Student: A long nitride rod is oxidised from its side, and an HF step then strips the oxide. You claim a closed form for the oxidation time even though the oxide swells while it grows. The diffusion path changes at both ends at once, so I expect to need a numerical solution.

Lecturer: The two ends are tied together by one area balance, and that is enough. Let R0 be the initial radius, a the radius of the remaining core and b the outer radius of the oxide. The remaining core area fraction is u = a²/R0². The oxide takes up Z times the volume of the core it replaces, and all of the swelling is radial, so Z is also a ratio of cross-sectional areas. The oxidant has diffusivity D in the oxide. Its dissolved concentration is C just inside the outer surface and zero at the core. Each unit volume of core consumes N oxidant molecules. With w = Z + (1−Z)u, the claim is

u ln u + w ln w/(Z−1) = 4DCt/(N R0²), for Z > 0 and Z ≠ 1.

I'll call the right-hand side τ. The case Z = 1 follows as a limit.

Student: What is w physically?

Lecturer: It is b²/R0². The consumed core area is π(R0² − a²), and the oxide area π(b² − a²) is Z times that. Division by πR0² gives b²/R0² − u = Z(1−u), so b²/R0² = u + Z(1−u) = w.

FIRST DERIVATION: SOLVE THE FLOW, THEN INTEGRATE OVER TIME

Lecturer: Freeze the geometry at one instant and take the diffusion through the oxide as steady. Let q be the inward flow of oxidant per unit length of rod. Fick's law for a circle of radius r gives

q = 2πr D dc/dr,

with the same q at every r between a and b. Divide by 2πrD and integrate from a to b. The concentration rises from 0 to C, so

C = q ln(b/a)/(2πD).

Since b²/a² = w/u, we have ln(b/a) = ½ ln(w/u), and therefore

q = 4πDC/ln(w/u).

Student: The oxide has swollen, so it holds fewer oxygen atoms per volume. Shouldn't the consumption use N/Z instead of N?

Lecturer: N counts oxidant per volume of core, and the front advances through core. In a time dt the front consumes the core area −πR0² du, which needs −NπR0² du molecules per unit length. If you used N/Z, you would have to multiply it by the oxide area formed, which is Z times larger, and Z would cancel. So

q = −NπR0² du/dt.

Equate the two expressions for q:

−ln(w/u) du/dt = 4DC/(N R0²).

At t = 0 the core is whole and u = 1. Integrate from there, with v as the running core fraction:

τ = ∫ from u to 1 of { ln[Z + (1−Z)v] − ln v } dv.

Student: Now do the integral without skipping the signs.

Lecturer: For the first term put y = Z + (1−Z)v, so dv = −dy/(Z−1). The limits v = u and v = 1 become y = w and y = 1. The antiderivative of ln y is y ln y − y, hence

∫ ln[Z + (1−Z)v] dv = (w ln w − w + 1)/(Z−1).

Because w − 1 = (Z−1)(1−u), this equals w ln w/(Z−1) − (1−u).

For the second term,

−∫ ln v dv = −[v ln v − v] from u to 1 = 1 − u + u ln u.

In the sum the two pieces (1−u) cancel:

τ = u ln u + w ln w/(Z−1).

That is the claimed result.

SECOND DERIVATION: FOLLOW EACH SHELL OF MATERIAL

Student: One integral can hide one mistake. Can you get there without the resistance of the whole oxide?

Lecturer: Yes. Label each thin shell of material by where it sat in the original rod. Shell m lay at radius R0√m, so m runs from 0 on the axis to 1 at the surface. A shell turns into oxide when the core fraction v has fallen to m. After that it is pushed outward by oxide forming beneath it when Z > 1, or drawn inward when Z < 1.

Student: Where is shell m when the core fraction is v?

Lecturer: The material between the front and the shell came from the core area πR0²(m−v) and now fills Z times that area. The radius r of the shell therefore obeys

r² = R0² g, with g = v + Z(m−v) = Zm − (Z−1)v.

At a fixed instant, neighbouring shells are separated by dr, where 2r dr = R0² Z dm. Fick's law across this one shell gives its concentration drop:

dc = q dr/(2πrD) = q Z dm/(4πD g).

Now hold the shell fixed and add up its drop over its whole life as oxide, from v = m down to v = u. The front's consumption supplies q dt = −NπR0² dv. The accumulated drop of the shell is

dE = dm · (N R0²/(4D)) · ∫ from u to m of Z dv/g.

As v changes at fixed m, dg = −(Z−1)dv. At v = m we have g = m, and at v = u we have g = Zm − (Z−1)u. So the inner integral is

Z/(Z−1) · ln{ [Zm − (Z−1)u]/m }.

Student: And why should a sum of accumulated drops tell me the time?

Lecturer: At every instant the drops across all existing oxide shells add up to C, since the concentration goes from C at the surface to zero at the front. Accumulated over the time t, they add up to Ct. So Ct is the sum of dE over the shells from m = u to m = 1, and multiplication by 4D/(N R0²) gives

τ = Z/(Z−1) · ∫ from u to 1 of { ln[Zm − (Z−1)u] − ln m } dm.

For the first logarithm use y = Zm − (Z−1)u, with dy = Z dm. The lower limit becomes u and the upper limit becomes Z − (Z−1)u = w. Then

Z ∫ ln y dm = w ln w − w − u ln u + u = w ln w − u ln u − Z(1−u),

because w − u = Z(1−u). For the second logarithm,

Z ∫ ln m dm = −Z u ln u − Z(1−u).

Subtract the second from the first:

w ln w − u ln u + Z u ln u = w ln w + (Z−1) u ln u.

Division by Z−1 gives τ = u ln u + w ln w/(Z−1) again.

Student: Isn't that the same double integral taken in the other order?

Lecturer: Mathematically, yes. The first route adds the drops over all shells at one instant and then integrates over time. The second adds over time for one shell and then over the shells. The second also needs the position of every shell, which the first never uses, so their agreement tests the swelling geometry and the algebra. It can't test a physical premise that both share.

WHAT EACH ROUTE ASSUMES

Student: Then list the shared premises.

Lecturer: Both routes take the following as given.
– The rod is long and round, the front stays concentric, and the ends play no part.
– D, C and N are constant, and D is the same throughout the oxide.
– The reaction at the front is fast enough to hold the concentration there at zero, and entry at the outer surface holds it at C.
– Any gas released by the reaction leaves without hindering the oxidant.
– At each instant the flow through the oxide is steady. The oxidant stored in solution, and its transport by the moving oxide, are left out.

Student: And what separates them?

Lecturer: The first route needs the total oxide area to be Z times the consumed area. It makes no statement about where a given piece of oxide ends up inside the ring. The second route asks for more: each shell must keep its order and swell radially by the same factor Z. In return it shows how much each layer of the original rod contributes to the total exposure Ct.

Student: You dropped two terms in the last shared premise. How do I know what they amount to?

Lecturer: Bound them with the steady solution. The concentration lies between 0 and C, so the stored oxidant per unit length is less than Cπ(b² − a²) = ZCπ(R0² − a²). The amount already reacted is Nπ(R0² − a²). Their ratio is below ZC/N.

For the moving oxide, differentiate r² = R0²[Zm − (Z−1)v] at fixed m. This gives 2πr dr/dt = −(Z−1)πR0² dv/dt = (Z−1)q/N. The oxide therefore carries dissolved oxidant at the rate (Z−1)qc/N, whose size is at most |Z−1|C/N times q. The closed form is the exact solution of the model without these two terms.

CHECKS AT THE LIMITS

Student: Your formula divides by Z−1. What happens without swelling?

Lecturer: Write w = 1 + (Z−1)(1−u). As Z → 1, ln w/(Z−1) → 1−u and w → 1, so

τ = 1 − u + u ln u.

Student: And at the start, when the oxide is thin, it should forget that the rod is round.

Lecturer: It does. We have dτ/du = −ln(w/u), which vanishes at u = 1, and the second derivative there is Z. To leading order τ = Z(1−u)²/2. The consumed depth is x = R0(1−√u), which is R0(1−u)/2 to the same order. Substitution gives x² = 2DCt/(NZ). A flat surface has oxide thickness Zx and obeys N dx/dt = DC/(Zx), which integrates to the same law.

Student: At the end ln(w/u) diverges. So the last bit of core never converts?

Lecturer: The area rate du/dt does go to zero, but the time is the integral of the logarithm, and −ln v has a finite integral down to v = 0. With u ln u → 0 and w → Z, full conversion comes at

τ = Z ln Z/(Z−1).

Student: Does swelling slow the conversion or speed it up?

Lecturer: It slows it, if D, C and N are held fixed. The integrand contains ln[v + Z(1−v)], which grows with Z for every v < 1. A larger Z means a longer time to reach the same u.

A MODEL ROD

Student: Put numbers on a TiN nanorod.

Lecturer: I'll use a model rod of that kind, with the assumed reaction TiN + O₂ → TiO₂ + ½ N₂. One O₂ molecule is needed per formula unit, so N is the number of formula units per core volume. The rod starts at R0 = 10 nm and is oxidised for 3 s. The assumed parameters are Z = 1.6, D = 10⁻⁹ cm²/s, C = 10¹⁸ cm⁻³ and N = 5 × 10²² cm⁻³. The results belong to this model.

The time unit N R0²/(4DC) is 12.5 s, so τ = 0.240. Solving the closed form for u gives u = 0.481. The core radius is then 6.94 nm and the outer oxide radius is 11.5 nm. Assume that HF removes all of the oxide and none of the core. The first cycle then lowers the rod radius by 3.06 nm.

Student: What if I ignore the swelling and use the Z = 1 formula?

Lecturer: You would predict a loss of 3.73 nm, which is too much, as the sign of the Z dependence requires.

Student: How long until no core is left?

Lecturer: 15.7 s in a single oxidation. Half of the core area is gone after 2.77 s, because the early oxide is thin.

The radii a of the core and b of the oxide are plotted against the time of a single oxidation, with R0 = 10 nm, Z = 1.6, D = 10⁻⁹ cm²/s, C = 10¹⁸ cm⁻³ and N = 5 × 10²² cm⁻³ held fixed. The oxide fills the gap between the curves, and its outer surface moves outward ever more slowly. The core radius falls quickly at first, then more slowly, and steeply again just before the core vanishes.

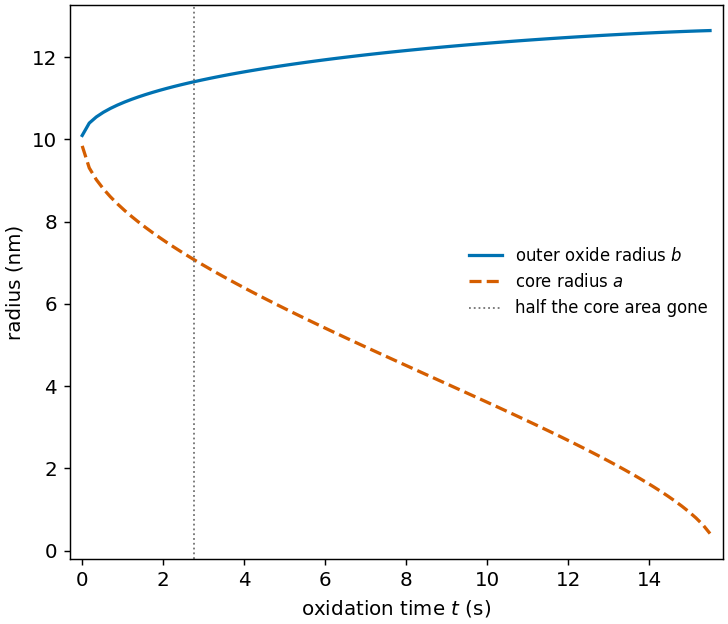

Student: And if I repeat the same cycle, do I lose the same radius again?

Lecturer: No. After HF the bare rod starts with radius R0√u, so its time unit is smaller by the factor u. The same oxidation time now corresponds to τ = 0.498. The closed form gives a new core fraction of 0.281, measured against the rod at the start of that cycle, and a further loss of 3.26 nm. In this model the second loss is larger than the first, although the exposure is the same.

Student: And the two dropped terms?

Lecturer: For these parameters the stored oxidant is below a fraction ZC/N = 3.20 × 10⁻⁵ of the reacted amount. The flow carried by the moving oxide is at most a fraction (Z−1)C/N = 1.20 × 10⁻⁵ of q.